**Gibbs–Thomson relation for a curved step**

**Statement**

On a crystal surface at temperature T, the adatom density c in equilibrium with a step element of curvature κ is

c = c₀ exp[Ω β̃(θ) κ / (kT)],  β̃(θ) = β(θ) + β″(θ).  (1)

Here c₀ is the adatom density in equilibrium with a straight step at the same temperature, Ω is the area per atom in the layer that the step bounds, β(θ) is the step free energy per length, θ is the direction of the step normal, and β̃ is the step stiffness. Primes on β denote derivatives with respect to θ.

For a circular island of radius R with isotropic step free energy β,

c = c₀ exp[Ω β / (R kT)].  (2)

For a compound such as GaAs under As-rich conditions, c is the effective Ga adatom density, Ω is the area per Ga atom in the layer, and c and c₀ refer to the same As chemical potential.

**Conventions**

The unit normal n = (cos θ, sin θ) points from the upper terrace to the lower one. The unit tangent is t = (−sin θ, cos θ), so the upper terrace lies to the left when the step is followed along t. The arc length s increases along t, and the curvature is κ = dθ/ds.

For a circular island, n points radially outward and s = Rθ, so κ = 1/R. For a circular hole in the layer, n points to the centre of the hole. A boundary point is then r = −R n relative to the centre, and dr = −R t dθ. Since dr = t ds, it follows that κ = −1/R. Circular islands thus have positive curvature and circular holes have negative curvature.

**Premises**

P1. The layer is one growth unit high and compact. A change of its area by δA changes its number of Ga atoms by δN = δA/Ω.

P2. The temperature T and the As chemical potential μ_As are fixed, and As is exchanged freely with its reservoir. The potential that is stationary in equilibrium is Φ = F − μ_As N_As, where F is the Helmholtz free energy and N_As the number of As atoms in the system. The number of Ga atoms in layer and adatom gas together is conserved.

P3. The layer contributes g to Φ per Ga atom, with its As included. The step contributes β(θ) per length. At fixed T and μ_As, g is a constant and β depends on θ alone. The function β is twice continuously differentiable, and β̃ is positive. Elastic energies and interactions between steps are set to zero.

P4. The adatoms form a dilute ideal gas on equivalent sites. Each mobile species carries one Ga atom and may carry As. Upper and lower terraces offer the same sites, so the advance of a step leaves the number of sites unchanged.

P5. Each step element is in exchange equilibrium with the adatom gas directly in front of it: a small transfer of Ga atoms between them leaves Φ unchanged to first order.

**Proof**

*Step 1. Chemical potential of the adatom gas.*

Let a region of the terrace hold M sites and N adatoms, with 1 ≪ N ≪ M. The species i of an adatom contributes a site free energy f_i, in which the term −μ_As times its number of As atoms is included. The partition sum of one adatom on one site is

z = Σ_i exp(−f_i/kT).

In the dilute limit double occupation drops out of the count, and the partition sum of N adatoms is Z_N = (Mz)^N/N!. The division by N! removes the permutations of equal adatoms. The potential of the gas is Φ_gas = −kT ln Z_N, and its increase with one more Ga atom is

Φ_gas(N+1) − Φ_gas(N) = kT ln[(N+1)/(Mz)].

For N ≫ 1 the quotient (N+1)/N tends to 1. With a as the area per site, the density is c = N/(Ma), and the chemical potential of Ga in the gas becomes

μ = kT ln(c a/z).  (3)

The quantities a and z depend on T and μ_As but not on the shape of the step. The sum over species enters through z, which is why the total density c of the Ga-carrying species can serve as one effective adatom density.

*Step 2. Displacement of a step.*

Let r(s) be the position of the step. Since n and t depend on s through θ,

dn/ds = κ t,  dt/ds = −κ n.

Displace each point along the normal by εu(s), where u is a smooth function and ε a small number. The function u is periodic on a closed step, or vanishes outside a finite piece of it. The displaced step is r_ε = r + εu n, and its derivative with respect to the original arc length is

dr_ε/ds = (1 + εuκ) t + ε(du/ds) n.  (4)

The length of this vector gives the new line element. To first order in ε,

ds_ε = (1 + εuκ) ds.

The component along n contributes to the length at second order, but it turns the tangent at first order. As n is obtained from t by a clockwise quarter turn, a positive du/ds turns the tangent clockwise. The normal turns with it, so that

θ_ε = θ − ε du/ds.

The area gained by the layer follows from the coordinates (s, q), in which a point near the step is r(s) + q n(s). The area element is (1 + qκ) ds dq. Integration over q from 0 to εu gives εu + ε²u²κ/2 per length. To first order,

δA = ε ∫ u ds,  δN = (ε/Ω) ∫ u ds.  (5)

*Step 3. Change of the step free energy.*

The step free energy is the integral of β(θ) along the step. Its first-order change contains the change of length and the change of orientation:

δ∫β ds = ε ∫ [β κ u − β′ du/ds] ds.

The second term is integrated by parts. The boundary term vanishes because u is periodic or zero at the ends. The chain rule gives dβ′/ds = β″κ, hence

−∫ β′ (du/ds) ds = ∫ β″ κ u ds.

The sum is

δ∫β ds = ε ∫ (β + β″) κ u ds = ε ∫ β̃ κ u ds.  (6)

The term β comes from the added length, and the term β″ comes from the rotation of the step elements. This is why the stiffness, and not the step free energy, multiplies the local curvature.

*Step 4. Exchange equilibrium.*

When the layer gains Ga atoms, the gas in front of the step loses the same number. The layer contributes g per atom, the gas contributes −μ per atom, and the step contributes (6). With (5), the total change is

δΦ = ε ∫ [(g − μ)/Ω + β̃ κ] u ds.

By P5 this vanishes for every admissible u. If the bracket, taken as a continuous function of s, were positive at some point, it would be positive in a neighbourhood of that point. A non-negative u confined to this neighbourhood would then give a positive integral, in contradiction to P5. A negative bracket is excluded in the same way. The bracket is therefore zero at each point of the step:

μ = g + Ω β̃ κ.  (7)

*Step 5. Adatom density.*

A straight step has κ = 0, and (7) gives μ₀ = g. This value does not contain θ, so straight steps of all orientations covered by P3 share the same c₀. From (3), applied to both densities,

μ − μ₀ = kT ln(c a/z) − kT ln(c₀ a/z) = kT ln(c/c₀).

Equation (7) gives μ − μ₀ = Ωβ̃κ. Equating the two expressions and taking the exponential yields (1). For isotropic β the derivative β″ vanishes, and κ = 1/R turns (1) into (2). ∎

**Direct check for circles**

For a circular island with isotropic β, the part of Φ that belongs to layer and step is

Φ_island = g πR²/Ω + 2πRβ,  N = πR²/Ω.

Dividing dΦ_island/dR by dN/dR gives

dΦ_island/dN = (2πRg/Ω + 2πβ)/(2πR/Ω) = g + Ωβ/R,

which agrees with (7). For a hole, N changes by −πR²/Ω while the step free energy remains 2πRβ. The same division gives g − Ωβ/R, in agreement with κ = −1/R. The density next to a round hole is therefore c₀ exp[−Ωβ/(RkT)], which is below c₀.

**Consequences**

*Equilibrium shape of an anisotropic island.* Let a convex island be in equilibrium with a gas of uniform density c > c₀. Then μ is the same along its whole edge, and (7) requires β̃κ = λ with the constant λ = (kT/Ω) ln(c/c₀).

Let h(θ) = r·n be the distance from the origin to the tangent line with normal direction θ. Since dr/dθ is parallel to t, differentiation gives h′ = r·t, and therefore r = h n + h′ t. A further differentiation gives dr/dθ = (h + h″) t, so 1/κ = h + h″. The condition β̃κ = λ becomes

h + h″ = (β + β″)/λ.

Its solutions are h = β/λ + A cos θ + B sin θ. The terms with the constants A and B describe a shift of the island and vanish for a suitable origin. Then λ = β(θ)/h(θ), and

c = c₀ exp[Ω β(θ)/(h(θ) kT)].  (8)

The exponent has the same value for each θ. For an island of equilibrium shape, the pair β and h thus replaces the pair β̃ and 1/κ. For isotropic β, h = R and (8) reduces to (2).

*Nature of the equilibrium.* Keep the gas at a fixed density c > c₀ and let Δμ = kT ln(c/c₀). The work needed to form a circular island of radius R from this gas is

W(R) = 2πRβ − πR²Δμ/Ω.

Its derivative vanishes at R* = Ωβ/Δμ, which is (2) solved for the radius. The second derivative is −2πΔμ/Ω and hence negative. The island is in equilibrium at a maximum of W: at fixed c, a slightly smaller island lowers W by shrinking, and a slightly larger one lowers it by growing.

*Two islands.* For two circular islands with radii R₁ < R₂ and the same β, (2) gives

c₁/c₂ = exp[(Ωβ/kT)(1/R₁ − 1/R₂)] > 1.

The density in equilibrium with the smaller island is the higher one.

*Small exponent.* Write x = Ωβ̃κ/(kT). The Taylor formula with integral remainder is

exp(x) = 1 + x + ∫₀ˣ (x − y) exp(y) dy.

For x > 0 the factor exp(y) lies between 1 and exp(x), so the remainder lies between x²/2 and (x²/2) exp(x). The linear form c ≈ c₀(1 + x) then underestimates c by an amount between c₀x²/2 and (c₀x²/2) exp(x).

**Numerical illustration**

Consider a model of GaAs(001) islands under As-rich conditions at T = 850 K. The islands are circular with isotropic step free energy, and the radius is R = 5 nm. The assumed parameters are an area per Ga atom Ω = 0.16 nm², a step free energy β = 0.2 eV/nm, and an effective Ga adatom density c₀ = 10¹² cm⁻² next to a straight step. One adsorption site per area Ω is also assumed. The results belong to this model.

The island contains πR²/Ω = 491 Ga atoms. Its curvature raises the Ga chemical potential by

Δμ = Ωβ/R = 6.40 meV.

The thermal energy is kT = 73.2 meV, so the exponent is

x = Δμ/(kT) = 0.0874.

Equation (2) gives

c/c₀ = exp(x) = 1.091,  c = 1.091 × 10¹² cm⁻².

The equilibrium density next to the island exceeds that next to a straight step by 9.13 %. The linear form gives 1.087 × 10¹² cm⁻², which is 0.36 % below the value from (2). Next to a hole of the same radius the density is 9.163 × 10¹¹ cm⁻². The site occupation beside the island is cΩ = 0.00175, which is below one hundredth, in keeping with the dilute gas of P4.

As the radius decreases, the equilibrium density rises increasingly above the straight-step value next to an island and falls increasingly below it next to a hole, while the linear form for the island drops visibly below the full result at small radii. The plot shows c/c₀ against R for circular islands and holes, with T = 850 K, Ω = 0.16 nm² and β = 0.2 eV/nm held fixed.

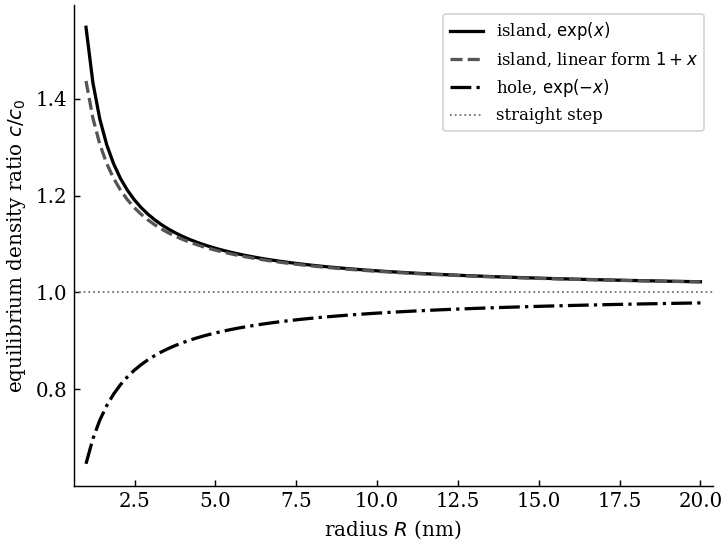

